SILICON DEPTH PER CLOSED XeF₂ PULSE: POLYSILICON UNDER A MIRROR

1. Setting and conventions

Model: a polysilicon sacrificial layer lies between a mirror and its substrate. Vapour enters along two opposite mirror edges. Two flat etch fronts start there and move towards each other. The depth d is the distance each front moves in one pulse.

Geometry, for 10⁶ identical mirrors (number N):
• distance between the two open edges: L = 32 µm
• length of each open edge: w = 40 µm
• layer thickness: h = 1 µm

Silicon removed per mirror: wh[L − (L − 2d)] = 2whd.
So the exposed area is A = 2Nwh = 0.800 cm², constant until the fronts meet.

Filling: the chamber is pumped empty. XeF₂ is admitted to P = 240 Pa, then N₂ is added until the total is Pₜ = 600 Pa. The valves close. Pressures are absolute.
• gas volume V = 500 cm³, taken as fixed
• temperature T = 300 K, before and after the reaction
• molar volume of the silicon Vm = 12 cm³/mol (assumed)

Premises: ideal gases; inert N₂; all XeF₂ is consumed at the fronts by

2 XeF₂ + Si → SiF₄ + 2 Xe

2. WRONG ATTEMPT (do not use)

W1 [wrong]. The gauge shows Pₜ, so the etchant charge is
n = PₜV/(RT) = 1.20 × 10⁻⁴ mol.

W2. Two XeF₂ remove one Si: n(Si) = n/2.

W3 [wrong result]. Divide the removed volume by the area:
d_wrong = PₜV Vm/(2RTA) = 9.02 µm.

3. Symptom: the fluorine does not balance

Each removed Si atom leaves as SiF₄ and takes four F atoms with it.
• F needed for d_wrong: 4(A d_wrong/Vm) = 2.41 × 10⁻⁴ mol
• F admitted as XeF₂: 2PV/(RT) = 9.62 × 10⁻⁵ mol

The closed chamber would have to supply more fluorine than it received. The depth in W3 is therefore impossible, however completely the gas reacts.

The limit of no etchant shows the same fault. Write Q = Pₜ − P for the nitrogen pressure and let P → 0 at fixed Q. W3 then tends to QV Vm/(2RTA), which is positive: nitrogen alone would etch silicon.

4. Faulty line

W1. The ideal gas law with the total pressure counts all molecules, N₂ included. The reaction consumes XeF₂, so its partial pressure P belongs there. The factor 1/2 in W2 is right.

5. Mended derivation

M1. Etchant charge, from the partial pressure:
n(XeF₂) = PV/(RT) = 4.81 × 10⁻⁵ mol.

M2. Element balance per XeF₂ consumed: two F atoms make 1/2 SiF₄, which takes 1/2 Si. Hence
n(Si) = PV/(2RT).

M3. The removed volume is n(Si)Vm, and it equals A d. Hence

d = P V Vm/(2RTA), with P the partial pressure of XeF₂

d = 3.61 µm per pulse.

M4. Fluorine check: 4(A d/Vm) = 2PV/(RT). The fluorine removed equals the fluorine admitted.

Only the line for d starts at zero depth; the line for d_wrong runs parallel to it and starts at 5.41 µm, the depth that W3 ascribes to nitrogen alone. Both depths per pulse are plotted against the XeF₂ partial pressure P at a fixed nitrogen pressure Q = 360 Pa, with V = 500 cm³, T = 300 K, A = 0.800 cm² and Vm = 12 cm³/mol. The vertical line marks the fill used here.

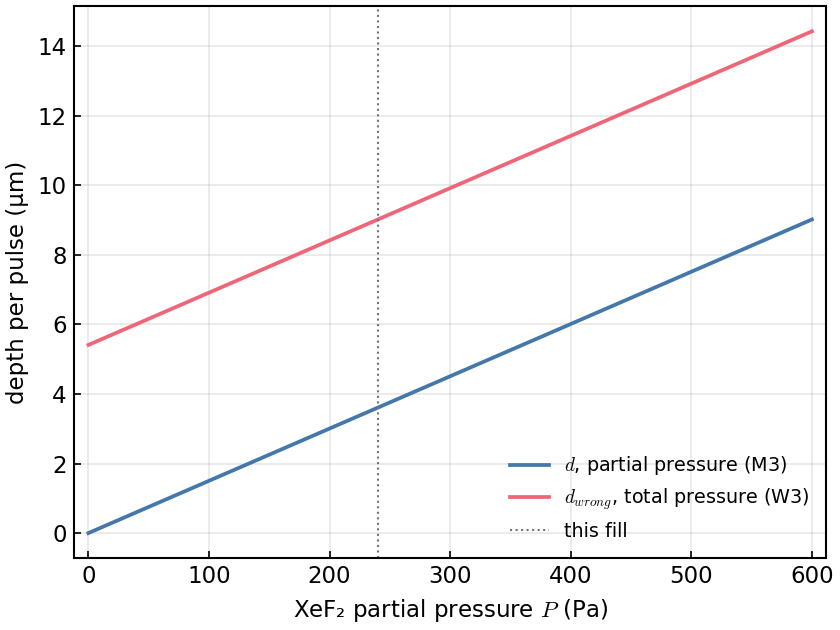

6. Checking full reaction with the gauge

Let a fraction ξ of the XeF₂ react. The partial pressures at T are then
• N₂: Q
• XeF₂: (1 − ξ)P
• SiF₄: ξP/2
• Xe: ξP

Their sum is P_end = Pₜ + ξP/2, so

ξ = 2(P_end − Pₜ)/P.

For a made-up end reading of 720 Pa this gives ξ = 1, which is full reaction. W1 would predict an end pressure of 3Pₜ/2 = 900 Pa.

The pressure rise gives the amount of silicon without separate knowledge of P: n(Si) = (P_end − Pₜ)V/(RT). Nitrogen cancels in the difference.

7. Size of the error

Ratio of the two depths:
d_wrong/d = Pₜ/P = 1 + Q/P = 2.50.

The wrong depth is too large by 5.41 µm per pulse, or 150 % of the correct depth. V, T, A and Vm cancel in the ratio, so the assumed molar volume does not affect it.

Consequence for release: each front must travel L/2 = 16 µm. Every pulse starts from a pumped chamber with the same fill.
• Wrong plan: L/(2d_wrong) = 1.77, so two pulses seem to free the mirror.
• After two pulses each front has in fact moved 2d = 7.22 µm. A strip L − 4d = 17.6 µm wide still ties the mirror to the substrate.
• Correct plan: L/(2d) = 4.43, so the fronts meet during the fifth pulse.

More nitrogen at fixed P raises Pₜ and d_wrong but leaves d unchanged.